\section*{Film thickness of least threshold: a wrong attempt and its repair}

Consider a long n-channel transistor on a film of thickness $t$, permittivity $\varepsilon_s$ and uniform ionised acceptor concentration $N_A$. The front oxide capacitance per area $C_{ox}$ and flat-band voltage $V_{FB}$ are independent of $t$. We use the depletion approximation without inversion or interface charge, and measure the potential $\psi(x)$ from neutral material. Threshold means $\psi(0)=2\phi_F$, with $\phi_F=(k_BT/q)\ln(N_A/n_i)$ and $n_i$ the intrinsic concentration. Back accumulation is taken to pin $\psi(t)=0$.

Poisson's equation $\psi''=qN_A/\varepsilon_s$ gives the field $-\psi'$ at the front (upper sign) and back:
\begin{equation}
E_{f,b}=\frac{2\phi_F}{t}\pm\frac{qN_At}{2\varepsilon_s}.
\end{equation}
With $V_0=V_{FB}+2\phi_F$, the front threshold $V_0+\varepsilon_sE_f/C_{ox}$ is
\begin{equation}
V_T=V_0+\frac{1}{C_{ox}}\left(\frac{2\varepsilon_s\phi_F}{t}+\frac{qN_At}{2}\right).
\label{eq:vt}
\end{equation}
Full depletion requires $E_b\ge0$, that is
\begin{equation}
t\le W=\sqrt{\frac{4\varepsilon_s\phi_F}{qN_A}}.
\end{equation}
A thicker film is partially depleted, to depth $W$, and has the constant threshold $V_{PD}=V_0+qN_AW/C_{ox}$. We seek the thickness of least threshold at given $N_A$.

\paragraph{The wrong attempt.}
Start from a film of thickness $t_0<W$. Recognise $N_At$ in Eq.~\eqref{eq:vt} as the implanted dose $D$, and hold it at $N_At_0$ while differentiating:
\begin{equation}
\frac{dV_T}{dt}=-\frac{2\varepsilon_s\phi_F}{C_{ox}t^2}
=-\frac{qN_A}{2C_{ox}}\frac{W^2}{t^2}.
\qquad\text{(wrong)}
\label{eq:bad}
\end{equation}
The false conclusion is that the threshold has no stationary point and is still falling at $t=W$, where integration from $t_0$ gives
\begin{equation}
V_T(W)=V_{PD}-\frac{qN_A(W-t_0)}{2C_{ox}}.
\qquad\text{(wrong)}
\label{eq:badend}
\end{equation}

\paragraph{The symptom.}
At $t=W$ the back field vanishes and the potential is that of the partially depleted film's depletion layer, so the threshold must equal $V_{PD}$. Equation~\eqref{eq:badend} lies below this value and depends on the arbitrary starting thickness.

\paragraph{The faulty line.}
Equation~\eqref{eq:bad} sets $dD/dt=0$. At fixed concentration, added material brings its own acceptors, so $dD/dt=N_A$. Fixed dose describes a different family of films, in which $N_A=D/t$, and hence $\phi_F$, varies with thickness.

\paragraph{The mended derivation.}
Differentiating both terms of Eq.~\eqref{eq:vt} gives
\begin{equation}
\frac{dV_T}{dt}=\frac{qN_A}{2C_{ox}}\left(1-\frac{W^2}{t^2}\right),
\label{eq:good}
\end{equation}
which is negative for $t<W$ and zero at $t=W$. Completing the square in Eq.~\eqref{eq:vt},
\begin{equation}
V_T-V_{PD}=\frac{qN_A(W-t)^2}{2C_{ox}t}\ge0.
\end{equation}
The threshold of the fully depleted film is therefore least at the maximum depletion width,
\begin{equation}
t_{\min}=W=\sqrt{\frac{4\varepsilon_s\phi_F}{qN_A}},
\end{equation}
where both value and slope join those of the partially depleted film.

\paragraph{The size of the error.}
Take $N_A=3 \times 10^{16}\,\mathrm{cm^{-3}}$, $t_0=170$~nm and $T=300$~K. For a model film and oxide assume $\varepsilon_s=12\,\varepsilon_0$, $n_i=10^{10}\,\mathrm{cm^{-3}}$, and an oxide 10~nm thick of permittivity $4\,\varepsilon_0$. Then $\phi_F=0.386$~V, $W=185$~nm and $V_{PD}-V_0=251$~mV; the starting film is fully depleted.

At $t_0$ the model's slope is $-0.122$~mV/nm, whereas Eq.~\eqref{eq:bad} gives $-0.800$~mV/nm, too steep by a factor of 6.6. The difference is the omitted term of Eq.~\eqref{eq:good}, $qN_A/2C_{ox}=0.679$~mV/nm. Thickening the film to $W$ lowers the threshold by 0.86~mV. The wrong attempt predicts a drop of 10.8~mV and so ends 9.9~mV below the model's minimum.

How far does holding the dose fixed lead the threshold astray? The plot shows $V_T-V_0$ against $t$ for the model at $N_A=3 \times 10^{16}\,\mathrm{cm^{-3}}$ and for the wrong attempt with the dose held at $N_At_0$, both with the same oxide and $\phi_F$; the two points mark the model at $t_0=170$~nm and $W=185$~nm. The curves cross at $t_0$, but the model levels off at $W$ and joins the constant threshold of the partially depleted film, whereas the wrong curve falls through that value and is still falling at $W$.

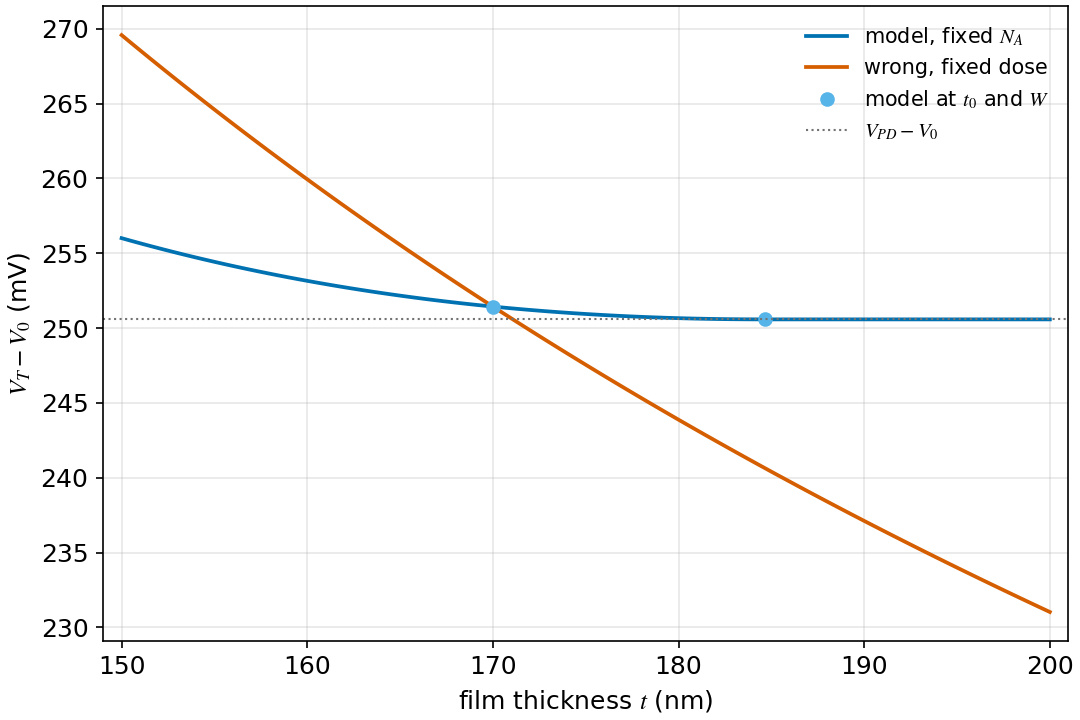

